Appendix A. Warming potential of a CF₄-like model gas over 100 years

A.1 Problem

A fab cleans its deposition chambers with a gas X. This gas is a model: it has the formula and the molecular mass of CF₄, while its radiative efficiency and its atmospheric lifetime are assumed round values. The reference gas, marked by the index C, is a model of CO₂ set up in the same way. All results below belong to these models and are not data for real CF₄ or CO₂.

Definitions. The radiative forcing ΔF is the change in the net downward energy flux of the planet, averaged over its surface. It is given in W m⁻² and counted positive for warming. The absolute global warming potential AGWP(H) of a gas is the forcing caused by a pulse released at time t = 0, integrated from 0 to the horizon H and divided by the mass of the pulse. The global warming potential GWP(H) is the AGWP of the gas divided by that of the reference gas for the same horizon, so it compares equal masses. Times are given in years (yr) and mole fractions in parts per billion (1 ppb = 10⁻⁹).

Premises.

1. A pulse mixes at once through an atmosphere of fixed mass, and it is small enough for the total number of molecules in the air to be held fixed.

2. The forcing of a gas is proportional to its added mole fraction, with a constant coefficient ε, the radiative efficiency. The forcings of different pulses and different gases add.

3. X is removed at a rate equal to its mass in the air divided by a constant lifetime T. The products of this removal cause no forcing.

4. Whatever the size and date of a pulse of the reference gas, the fraction still in the air a time t after its release is

r(t) = a₀ + Σ aᵢ exp(−t/Tᵢ),   (A1)

where the sum runs over i = 1, 2, 3. The weights are positive and a₀ + a₁ + a₂ + a₃ = 1, so that r(0) = 1.

Data for the gases. The molecular masses are μ_X = 88 amu and μ_C = 44 amu. The following parameters are all assumed:

Mass of the atmosphere: M = 5 × 10¹⁸ kg
Mean molecular mass of air: μ_air = 29 amu
Radiative efficiency of X: ε_X = 0.10 W m⁻² ppb⁻¹
Lifetime of X: T = 50000 yr
Radiative efficiency of the reference gas: ε_C = 1.4 × 10⁻⁵ W m⁻² ppb⁻¹
Weights: a₀ = 0.2, a₁ = 0.25, a₂ = 0.3, a₃ = 0.25
Time constants: T₁ = 400 yr, T₂ = 40 yr, T₃ = 4 yr

Data for the fab. In one year the chambers are fed a mass Q = 2000 kg of X. An assumed fraction U = 0.3 of the feed is decomposed in the chambers. The rest goes to an abatement unit, which treats an assumed fraction w = 0.95 of the gas sent to it; the remainder passes untreated during outages. Of the treated gas the unit destroys an assumed fraction η = 0.9. Each decomposed molecule of X, in the chamber or in the abatement unit, is assumed to give one emitted molecule of CO₂ and no other greenhouse gas. The account covers the emitted X and this CO₂; the energy supply lies outside its boundary.

Tasks.

(a) Convert the two radiative efficiencies to values per kilogram.

(b) Derive GWP(H) for X and evaluate it at H = 100 yr.

(c) Find the limit for H ≪ T, bound its error, and determine how strongly the result depends on T.

(d) Evaluate the GWP at H = 20 yr and H = 500 yr, and derive the condition under which it rises with the horizon.

(e) Find the CO₂-equivalent mass emitted in one year, for H = 100 yr. Decide whether a higher η can bring it down to a target of 4.0 × 10⁵ kg, and find the fraction of the chamber outflow that would have to be recovered to meet this target at the original η.

A.2 Solution

(a) Radiative efficiency per kilogram

The atmosphere holds M/μ_air molecules. A mass m of a gas with molecular mass μ adds m/μ molecules, so by premise 1 its mole fraction rises by

Δy = (m/M)(μ_air/μ).

The mass that raises the mole fraction by 1 ppb is therefore 10⁻⁹ M μ/μ_air. This gives 1.517 × 10¹⁰ kg per ppb for X and 7.586 × 10⁹ kg per ppb for the reference gas. By premise 2 the forcing is ΔF = ε Δy, which can be written

ΔF = A m,   with A = ε μ_air/(μ M).   (A2)

In this formula ε is taken per unit mole fraction, that is, 10⁹ times its value per ppb. Equivalently, A is the efficiency per ppb divided by the mass per ppb:

A_X = (0.10 W m⁻² ppb⁻¹)/(1.517 × 10¹⁰ kg ppb⁻¹) = 6.591 × 10⁻¹² W m⁻² kg⁻¹,

A_C = (1.4 × 10⁻⁵ W m⁻² ppb⁻¹)/(7.586 × 10⁹ kg ppb⁻¹) = 1.845 × 10⁻¹⁵ W m⁻² kg⁻¹.

The mass of the atmosphere and the molecular mass of air cancel in the ratio:

A_X/A_C = (ε_X/ε_C)(μ_C/μ_X) = 3571.   (A3)

The factor μ_C/μ_X converts a comparison of equal numbers of molecules into a comparison of equal masses.

(b) The warming potential

By premise 3 the mass of X left from a pulse m₀ obeys dm/dt = −m/T with m(0) = m₀. The solution is m(t) = m₀ exp(−t/T), and by (A2) the forcing is A_X m₀ exp(−t/T). Integration from t = 0 to t = H and division by m₀ give

AGWP_X(H) = A_X ∫₀ᴴ exp(−t/T) dt = A_X τ_X,
τ_X = T[1 − exp(−H/T)].   (A4)

The time τ_X is the mean time that a molecule of the pulse spends in the air before the horizon.

A pulse m₀ of the reference gas causes the forcing A_C m₀ r(t). The constant term of (A1) integrates to a₀H, and each exponential integrates as in (A4):

AGWP_C(H) = A_C ∫₀ᴴ r(t) dt = A_C τ_C,
τ_C = a₀H + Σ aᵢTᵢ[1 − exp(−H/Tᵢ)].   (A5)

The ratio of (A4) to (A5) is the required formula:

GWP(H) = A_X T[1 − exp(−H/T)] / (A_C [a₀H + Σ aᵢTᵢ(1 − exp(−H/Tᵢ))]).   (A6)

It holds for any H > 0 under premises 1 to 4. Numerator and denominator both have the unit W m⁻² yr kg⁻¹, so the GWP is a pure number. It is the product of a radiative factor A_X/A_C and a persistence factor τ_X/τ_C.

At H = 100 yr the ratio H/T is 0.0020, and (A4) gives τ_X = 99.90 yr. The four terms of (A5) are:

a₀H = 20.00 yr
a₁T₁[1 − exp(−H/T₁)] = 22.12 yr
a₂T₂[1 − exp(−H/T₂)] = 11.01 yr
a₃T₃[1 − exp(−H/T₃)] = 1.00 yr

Their sum is τ_C = 54.13 yr. The absolute potentials are

AGWP_X = (6.591 × 10⁻¹² W m⁻² kg⁻¹)(99.90 yr) = 6.584 × 10⁻¹⁰ W m⁻² yr kg⁻¹,

AGWP_C = (1.845 × 10⁻¹⁵ W m⁻² kg⁻¹)(54.13 yr) = 9.990 × 10⁻¹⁴ W m⁻² yr kg⁻¹.

Their ratio, the warming potential of the model gas, is

GWP(100 yr) = 6591.

The radiative factor in this result is 3571 and the persistence factor is 1.845.

(c) A lifetime much longer than the horizon

Put x = H/T and substitute v = t/T in (A4). Then

AGWP_X = A_X H g(x),   g(x) = [1 − exp(−x)]/x = (1/x) ∫₀ˣ exp(−v) dv.

Thus g is the mean of exp(−v) over the interval from 0 to x. For v > 0 the exponential lies below 1 and, being convex, above its tangent 1 − v. Averaging these two inequalities over the interval gives

1 − x/2 < g(x) < 1.   (A7)

As H/T tends to zero, g tends to 1 and the numerator of (A6) tends to A_X H. The lifetime drops out, and the warming potential approaches its value for a gas that is never removed:

GWP_∞ = A_X H/(A_C τ_C) = 6597 at H = 100 yr.   (A8)

Since GWP = g GWP_∞, the relative shortfall of the GWP below this limit is 1 − g, which by (A7) is less than H/(2T). Here the shortfall is 9.993 × 10⁻⁴, against a bound of 0.001000. To keep it below a tolerance δ it suffices that T ≥ H/(2δ). For δ = 0.01 and the present horizon, every lifetime of 5000 yr or more meets this condition.

The sensitivity to the lifetime follows from the logarithm of (A6), in which T enters through τ_X alone:

∂ ln GWP/∂ ln T = 1 − x/[exp(x) − 1].   (A9)

For small x this behaves as x/2, and at the present x it equals 9.997 × 10⁻⁴. Doubling the lifetime raises the GWP from 6591 to 6594. Doubling ε_X doubles the GWP, because (A6) is proportional to A_X.

The weak dependence on T arises from the cut at the horizon. Over unlimited time the forcing integral per kilogram of X is A_X T, which is proportional to the lifetime. The part that falls before the horizon is the fraction 1 − exp(−x) = 0.00200 of this total, and the remainder does not enter the GWP.

(d) Dependence on the horizon

Equations (A4) to (A6) give the following values.

H (yr) | τ_X (yr) | τ_C (yr) | GWP
20 | 20.00 | 14.59 | 4894
100 | 99.90 | 54.13 | 6591
500 | 497.51 | 184.35 | 9638

The GWP rises from row to row. To find the condition for a rise, compare a pulse m₀ of X with a pulse m₀ GWP(H) of the reference gas. By construction the two have the same integrated forcing up to H. The ratio of their forcings at a time t is

ρ(t) = A_X exp(−t/T)/[GWP(H) A_C r(t)] = (τ_C/τ_X) exp(−t/T)/r(t).   (A10)

For H = 100 yr this ratio is ρ(0) = 0.542 at the release. At the horizon, where r(H) = 0.419, it is ρ(H) = 1.29. The pulse of X thus causes less forcing than its equivalent at the start and more at the end: equal integrals do not imply equal forcing at each moment.

The derivatives of τ_X and τ_C with respect to H are the integrands of (A4) and (A5) at t = H. Hence

d ln GWP/dH = exp(−H/T)/τ_X − r(H)/τ_C = [r(H)/τ_C][ρ(H) − 1].   (A11)

The slope is positive when ρ(H) > 1, that is, when X causes more forcing at the horizon than its equivalent pulse of the reference gas. At H = 100 yr the slope is 0.00224 yr⁻¹.

The two ends of the range follow from the same formulas. As H tends to zero, τ_X/H tends to 1 and τ_C/H tends to r(0) = 1, so the GWP tends to the radiative factor A_X/A_C. For any horizon τ_X < T and τ_C > a₀H, so GWP < A_X T/(A_C a₀H). Since a₀ > 0, the GWP tends to zero as H grows without limit, and the rise seen in the table does not continue indefinitely.

Compared with the limit GWP_∞ of a gas that is never removed, the full result (A6) for T = 50000 yr is almost the same as long as H ≪ T, as the plot against the horizon shows with all gas parameters held fixed. Both curves start near the radiative factor A_X/A_C = 3571 and rise as the reference gas leaves the air. At long horizons GWP_∞ levels off at A_X/(a₀A_C) = 1.79 × 10⁴, whereas the GWP passes through a maximum before H reaches T and then falls toward zero.

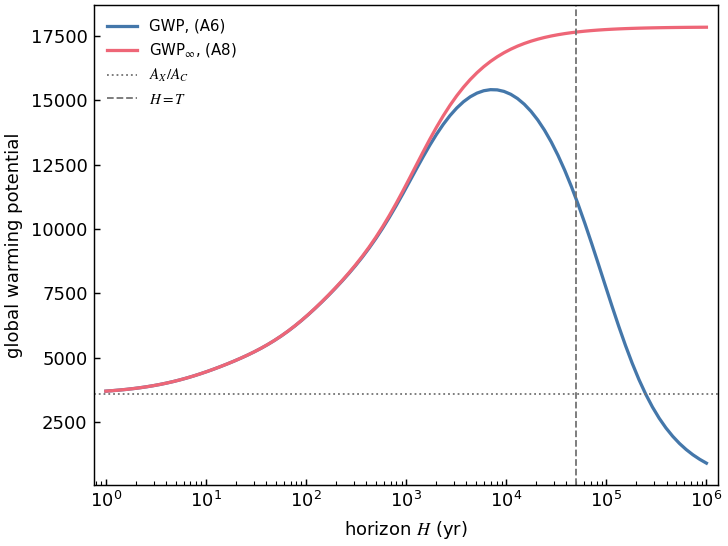

(e) The emission account

Let the fab emit a mass E of X and a mass E_C of the reference gas, each portion being followed for a time H from its own release. By premise 2 the integrated forcing is E AGWP_X + E_C AGWP_C. The CO₂-equivalent mass W is the mass of reference gas with the same integrated forcing:

W = GWP(H) E + E_C.   (A12)

Suppose that a recovery unit, placed ahead of the abatement unit, returns a fraction f of the chamber outflow (1 − U)Q to the supply, with the chamber feed Q unchanged. Of the gas that goes on, the fraction wη is destroyed. The emitted mass E and the decomposed mass D of X are then

E = (1 − f)(1 − U)Q(1 − wη),
D = UQ + (1 − f)(1 − U)Q wη.

Their sum is Q − f(1 − U)Q, the fresh gas that must be supplied, so the mass balance closes. One molecule of CO₂ per decomposed molecule means E_C = kD, with k = μ_C/μ_X = 0.50. Equation (A12) becomes

W = kUQ + (1 − f)(1 − U)Q[GWP(H)(1 − wη) + kwη].   (A13)

Without recovery, f = 0, the fab emits E = 203 kg of X in the year and decomposes D = 1797 kg. Its CO₂-equivalent emission is

W₀ = 6591 × 203 kg + 898.5 kg = 1.339 × 10⁶ kg.

The CO₂ formed by decomposition makes up a fraction 6.7 × 10⁻⁴ of this total.

Because GWP(H) > k, the bracket in (A13) falls as η rises, and its lowest value is reached at η = 1. Even then the outages release (1 − U)Q(1 − w) = 70 kg of X, and W = 4.62 × 10⁵ kg. This exceeds the target W* = 4.0 × 10⁵ kg, so at the given w and without recovery no destruction efficiency meets it.

With recovery, (A13) shows that W − kUQ is proportional to 1 − f. Setting W = W* at the original η gives

f = 1 − (W* − kUQ)/(W₀ − kUQ).   (A14)

With kUQ = 300 kg the required fraction is f = 0.701. At this recovery the model fab emits 60.6 kg of X in the year instead of 203 kg, and its need for fresh gas falls from 2000 kg to 1018 kg.